Nuclear stopping lost to a soft-collision cut-off

An ion of energy E passes atoms of one species. The cross-section for a transfer of energy between T and T + dT to one atom is

dσ = K T^(−1−m) dT for 0 < T ≤ Tmax, with 0 < m < 1,   (1)

where K > 0 does not depend on T. A trajectory calculation that omits all transfers below a cut-off Tc, with 0 < Tc < Tmax, removes the fraction (Tc/Tmax)^(1−m) of the nuclear stopping and the fraction (Tc/Tmax)^(2−m) of the energy-loss variance per unit length.

1. Beside “passes atoms”: the premises

(a) The ion has mass M₁, speed v and energy E = M₁v²/2, and it meets atoms of mass M₂ one at a time. Each collision is classical, non-relativistic and elastic, and the atom is free and at rest before it.

(b) The atoms are placed independently and at random, with mean number density N. The numbers of atoms in non-overlapping volumes are therefore independent Poisson variables.

(c) The transfer T falls monotonically with the impact parameter p, starting from Tmax at p = 0, and its cross-section is (1) over the whole range of T.

(d) Quantities per unit length belong to one ion energy. They are calculated with the energy held at E along a path of length L, measured along the trajectory.

The energy loss ΔE is the sum of the transfers to recoiling atoms; energy given to electrons is not counted in it. To omit a collision means to leave its energy with the ion, while the retained collisions keep their cross-section. Transfers below Tc are called soft and the others hard.

2. Beside “Tmax”: the largest transfer

The centre of mass moves along the initial direction of the ion with speed u = M₁v/(M₁ + M₂). In the centre-of-mass frame the atom moves with speed u in the opposite direction, and an elastic collision turns this velocity through an angle θ without changing its magnitude. When the motion of the centre of mass is added back, the atom has a laboratory velocity with the component u(1 − cos θ) along the initial direction and a component of magnitude u sin θ across it. The squares add to 2u²(1 − cos θ) = 4u² sin²(θ/2). Multiplication by M₂/2 gives

T = γE sin²(θ/2), with γ = 4M₁M₂/(M₁ + M₂)².   (2)

The largest transfer occurs at θ = π and is Tmax = γE. Define the reduced cut-off

x = Tc/Tmax = Tc/(γE).   (3)

By (2), a cut-off in energy is equivalent to a cut-off at the centre-of-mass angle θc given by sin²(θc/2) = x.

3. Beside “T^(−1−m)”: a potential that supplies m and K

Take a repulsive potential V(r) = A/r^s with s > 1. In this comment use the impulse approximation: the ion moves on a straight line at constant speed, and the atom stays in place while the force acts. With z the distance along the line from the point of closest approach, r² = p² + z² and dt = dz/v. The force along the line is odd in z and integrates to zero. The force across the line has magnitude −V′(r)p/r = sAp r^(−s−2), so the atom receives the momentum

q = (sAp/v) ∫ (p² + z²)^(−(s+2)/2) dz = sAB/(v p^s),

where z runs over the whole real axis. The second form follows from z = pw, with B = ∫ (1 + w²)^(−(s+2)/2) dw. The further substitution y = 1/(1 + w²) identifies B as Euler's beta function B(1/2, (s + 1)/2). The energy of the recoil is q²/(2M₂), and with v² = 2E/M₁ it becomes

T = G/p^(2s), with G = (M₁/M₂)(sAB)²/(4E).   (4)

Transfers larger than T occur inside a disc of area πp² = π(G/T)^(1/s). The cross-section of an interval dT is the magnitude of the change of this area, (π/s) G^(1/s) T^(−1−1/s) dT. This has the form (1), with

m = 1/s and K = πm G^m.   (5)

The condition s > 1 thus corresponds to 0 < m < 1. At small p the transfer (4) exceeds the limit set by (2). Premise (c) defines the model by keeping the cross-section with the constants (5) and ending it at Tmax, and the remaining steps proceed from (1).

4. Beside “cross-section”: the impact parameter in the model

By premise (c), the collisions that transfer more than T fill the disc of radius p(T). Its area is the integral of (1) from T to Tmax:

πp² = (K/m)(T^(−m) − Tmax^(−m)).

Define a length b by

πb² = K/(m Tmax^m).   (6)

Division by (6) gives p²/b² = (Tmax/T)^m − 1, and solving for the transfer gives

T(p) = Tmax (1 + p²/b²)^(−1/m).   (7)

This equals Tmax at p = 0 and falls monotonically, as premise (c) requires. With the constants (5) the length is b = (G/Tmax)^(m/2), so the ratio of (7) to the impulse result (4) tends to 1 as p → ∞.

5. Beside “per unit length”: from single collisions to mean and variance

Begin with the transfers above a small positive bound δ, and divide them into narrow intervals, numbered k, with transfer T_k and cross-section Δσ_k. By (7), each interval corresponds to a ring of impact parameters of area Δσ_k, which sweeps out the volume LΔσ_k along the path. Different rings do not overlap. By premise (b), the numbers n_k of collisions in the intervals are independent Poisson variables with means μ_k = NLΔσ_k.

For the Poisson probabilities e^(−μ) μ^n/n!, a shift of the summation index by one gives ⟨n⟩ = μ, and a shift by two gives ⟨n(n − 1)⟩ = μ². The variance is therefore μ² + μ − μ² = μ.

The loss is ΔE = Σ n_k T_k. Means add, variances of independent variables add, and a constant factor T_k enters a variance squared. Hence

⟨ΔE⟩ = Σ T_k μ_k and Var(ΔE) = Σ T_k² μ_k.

As the intervals shrink, the sums become integrals:

⟨ΔE⟩/L = N ∫ T dσ = NS and Var(ΔE)/L = N ∫ T² dσ = NW.   (8)

Here S is the nuclear stopping cross-section and W the straggling cross-section. The nuclear stopping is NS, an energy per length, and the energy-loss variance per unit length is NW, an energy squared per length. The same argument applies to any sub-range of T, with the integrals restricted to that range.

6. Beside “0 < m < 1”: what each bound does

For j = 0, 1, 2, the integral of T^j dσ from δ to Tmax is

K (Tmax^(j−m) − δ^(j−m))/(j − m).   (9)

For j = 0 this is the total cross-section, (K/m)(δ^(−m) − Tmax^(−m)). Since m > 0, it grows without bound as δ → 0. Any finite path then contains infinitely many collisions, and a calculation that treats them one by one needs a cut-off.

For j = 1 the term δ^(1−m) tends to zero because m < 1. At m = 1 the integral would be K ln(Tmax/δ), and for m > 1 it would grow as δ^(1−m); in either case there would be no finite stopping of which to take a fraction. For j = 2 the term δ^(2−m) tends to zero as well. The limit δ → 0 therefore gives a finite mean and a finite variance, with

S = K Tmax^(1−m)/(1 − m) = πb² Tmax m/(1 − m),   (10)

W = K Tmax^(2−m)/(2 − m) = πb² Tmax² m/(2 − m).   (11)

The second form of each follows from K = mπb² Tmax^m, which is (6).

7. Beside “removes the fraction”: the result

Write the loss as the sum of a soft part and a hard part. The two parts come from disjoint sets of rings, so they are independent and their covariance is zero. Omitting the soft collisions consequently subtracts the mean of the soft part from the mean and the variance of the soft part from the variance. By (8), these are NL S_soft and NL W_soft, where the integrals run from 0 to Tc:

S_soft = K ∫ T^(−m) dT = K Tc^(1−m)/(1 − m),   (12)

W_soft = K ∫ T^(1−m) dT = K Tc^(2−m)/(2 − m).   (13)

Divide (12) by (10) and (13) by (11). The constant K and the denominators 1 − m and 2 − m cancel, leaving

f₁ = S_soft/S = (Tc/Tmax)^(1−m) = x^(1−m),   (14)

f₂ = W_soft/W = (Tc/Tmax)^(2−m) = x^(2−m).   (15)

These are the stated fractions, valid under premises (a) to (d) for 0 < m < 1 and 0 < Tc < Tmax. They are independent of the density, the path length and the strength of the potential. The calculation retains the stopping NS(1 − f₁) and the variance per unit length NW(1 − f₂).

The two fractions are related by f₂ = x f₁. Since x < 1, the variance loses a smaller share than the mean. The standard deviation of the loss is multiplied by √(1 − f₂), so its fractional reduction is 1 − √(1 − f₂) = f₂/(1 + √(1 − f₂)), which lies between f₂/2 and f₂.

8. Beside “cut-off”: the collisions that remain

Setting j = 0 and δ = Tc in (9), and using (6), gives the cross-section of the hard collisions:

σc = πpc² = πb² (x^(−m) − 1).   (16)

Here pc is the impact parameter at which the transfer (7) equals Tc. By premise (b), the probability of no hard collision over a length L is exp(−NσcL). The flight lengths between hard collisions are thus exponentially distributed, with mean Λ = 1/(Nσc).

A cut-off may equally be specified by omitting all impact parameters above pc. Then x = (1 + pc²/b²)^(−1/m) by (7), and (14) and (15) become

f₁ = (1 + pc²/b²)^(−(1−m)/m) and f₂ = (1 + pc²/b²)^(−(2−m)/m).

In this form the fractions depend on the strength of the potential, through b.

9. Beside “variance”: why no squared mean is subtracted

A single hard transfer has the probability distribution dσ/σc, with moments ⟨T⟩ = S(1 − f₁)/σc and ⟨T²⟩ = W(1 − f₂)/σc. For a prescribed number n of independent hard collisions, the loss has mean n⟨T⟩ and variance n(⟨T²⟩ − ⟨T⟩²). The number n itself has mean and variance μ = NσcL. The law of total variance adds the mean of the conditional variance to the variance of the conditional mean:

Var(ΔE_hard) = μ(⟨T²⟩ − ⟨T⟩²) + μ⟨T⟩² = μ⟨T²⟩ = NLW(1 − f₂).

The fluctuation in the number of collisions thus supplies the term that the variance of a single transfer subtracts.

Suppose instead that every flight is given the length Λ, so that a path of a whole number of flights contains the fixed number μ of collisions. The mean loss is unchanged, but the term μ⟨T⟩² = NLS²(1 − f₁)²/σc is absent from the variance. Dividing it by NLW and inserting (10), (11) and (16) gives the further fraction lost:

g = m(2 − m)(1 − f₁)²/[(1 − m)² (x^(−m) − 1)].   (17)

As x → 0, g falls as x^m while f₂ falls as x^(2−m), so g/f₂ grows without bound as x^(2m−2). The result (15) therefore depends on retaining the Poisson statistics of premise (b) for the hard collisions.

10. Beside “omits”: choosing Tc for a tolerance

Let η, with 0 < η < 1, be the largest fraction that may be lost. Because f₂ < f₁, both the mean and the variance meet this tolerance when f₁ ≤ η. By (14), that condition is

Tc ≤ Tmax η^(1/(1−m)).   (18)

At the largest allowed cut-off, (16) gives σc = πb²(η^(−m/(1−m)) − 1), which fixes the number of collisions to be calculated per unit length.

Alternatively, subtract from the ion the energy N S_soft per unit length as a continuous drag, with S_soft from (12). This restores the mean loss. The drag is not random, so it adds nothing to the variance, and the deficit f₂ remains. The tolerance on mean and variance now requires f₂ ≤ η, that is, Tc ≤ Tmax η^(1/(2−m)). Since 1/(2 − m) < 1/(1 − m) and η < 1, this bound is higher than (18).

11. Beside “energy E”: what changes as the ion slows

Let (1) hold with the same m at each energy along the path. For a fixed Tc, the fraction f₁ = (Tc/(γE))^(1−m) rises as E falls. It reaches 1 at E = Tc/γ, and below that energy every collision is omitted.

Define the continuous-slowing-down path between two energies, for nuclear loss alone, as ∫ dE/(NS). The cut-off multiplies the integrand by 1/(1 − f₁). If both energies exceed Tc/γ, the path is lengthened by a weighted mean of this factor, which lies between its values at the initial and the final energy. If instead Tc is kept proportional to E, then x and f₁ are constant, and the path is multiplied by 1/(1 − f₁).

12. Beside “one species”: a compound target

Let each species i be placed independently according to premise (b), with density N_i and with its own cross-section of the form (1). The losses to different species are then independent, so their means add and their variances add. The fractions removed from the totals are

F₁ = Σ N_i S_i f₁,i / Σ N_i S_i and F₂ = Σ N_i W_i f₂,i / Σ N_i W_i.   (19)

Each is a weighted mean and lies between the smallest and the largest of the separate fractions. The weights contain the constants K of the species, which cancel from the separate fractions but remain in (19).

For two species i and j with the same m and the same Tc, (3) and (14) give f₁,i/f₁,j = (γ_j/γ_i)^(1−m), and (15) gives the same ratio for f₂ with the exponent 2 − m. From (2), ∂γ/∂M₂ = 4M₁(M₁ − M₂)/(M₁ + M₂)³, which is positive for M₂ < M₁. Of two partners that are both lighter than the ion, the lighter one therefore has the smaller Tmax and loses the larger fractions.

13. Numerical illustration: 50 keV In⁺ in SiO₂

Take the masses as 115 amu for In, 28 amu for Si and 16 amu for O, and set the cut-off at Tc = 10 eV for both partners. Model the oxide as a random mixture of Si and O atoms in the ratio 1 : 2, with an assumed density of 2.2 × 10²² formula units per cm³. For both partners assume a potential with s = 3, so that m = 1/3, B = 4/3, f₁ = x^(2/3) and f₂ = x^(5/3). The assumed strengths are A = 300 eV Å³ for In–Si and A = 200 eV Å³ for In–O. The fractions and rates below are those of this model.

Equations (2), (3), (14) and (15) give the separate fractions, which need neither the density nor the strengths:

γ: Si 0.630; O 0.429
Tmax: Si 31.5 keV; O 21.4 keV
x: Si 3.18 × 10⁻⁴; O 4.66 × 10⁻⁴
Stopping removed, f₁: Si 0.465 %; O 0.601 %
Variance removed, f₂: Si 1.48 × 10⁻⁶; O 2.80 × 10⁻⁶

The fraction of the stopping removed is larger for oxygen, the lighter partner, by the factor 1.29. Equations (4) to (6), (10), (11) and (16) give the lengths and the absolute rates:

b: Si 0.313 Å; O 0.320 Å
pc: Si 1.16 Å; O 1.10 Å
Full stopping, NS: Si 1070 eV/nm; O 1520 eV/nm
Stopping removed, NSf₁: Si 4.96 eV/nm; O 9.12 eV/nm
Full variance rate, NW: Si 13.4 keV²/nm; O 13.0 keV²/nm
Variance rate removed, NWf₂: Si 19.8 eV²/nm; O 36.5 eV²/nm

The collision rates Nσc of the two partners add, giving a mean flight of 0.384 nm between hard collisions. If the number of hard collisions with each partner were fixed at its mean, (17) would remove a further 9.07 % of the variance for Si and 10.4 % for O, in each case more than f₂.

For a tolerance η = 0.01, (18) allows cut-offs up to 31.5 eV for Si and 21.4 eV for O, so the chosen cut-off meets it for both partners at this energy. By (19), the model oxide as a whole loses F₁ = 0.545 % of its nuclear stopping and the fraction F₂ = 2.13 × 10⁻⁶ of its energy-loss variance per unit length, and a continuous drag of 14.1 eV/nm restores the mean loss.

The gap between the two straight lines, of slopes 2/3 and 5/3 on logarithmic axes, widens as the cut-off is lowered: they are f₁ and f₂ for the Si partner, plotted against Tc at E = 50 keV and m = 1/3. The stopping removed reaches the tolerance η = 0.01 at 31.5 eV, whereas the variance removed reaches it only at 1.99 keV, the largest cut-off allowed when a drag makes up the mean. The further fraction g of (17), lost if the number of hard collisions is fixed, lies above both lines and above the tolerance over the whole range shown.

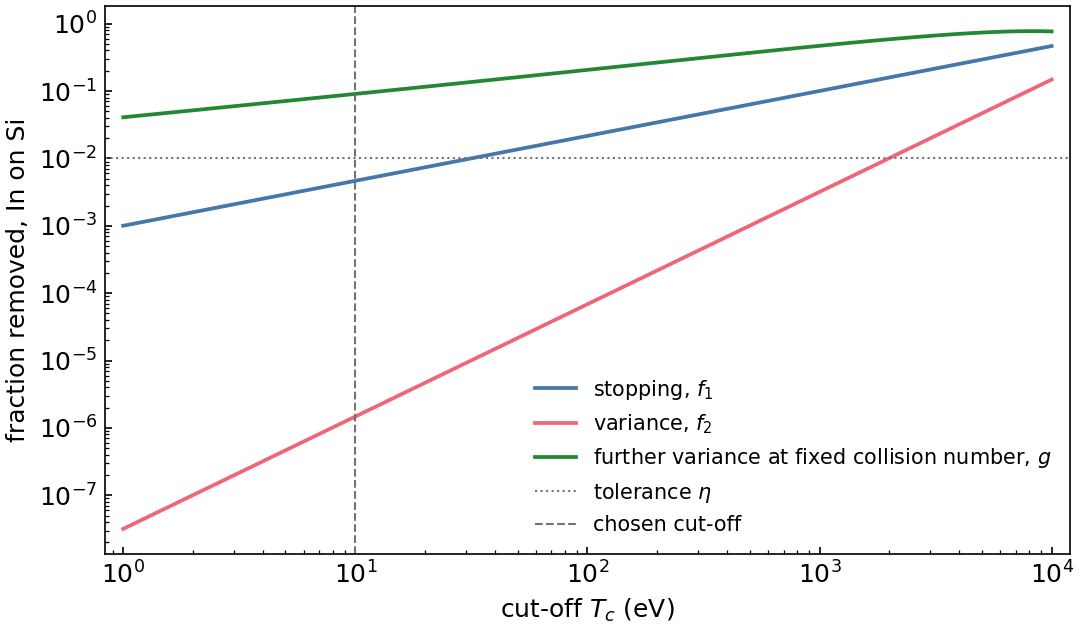

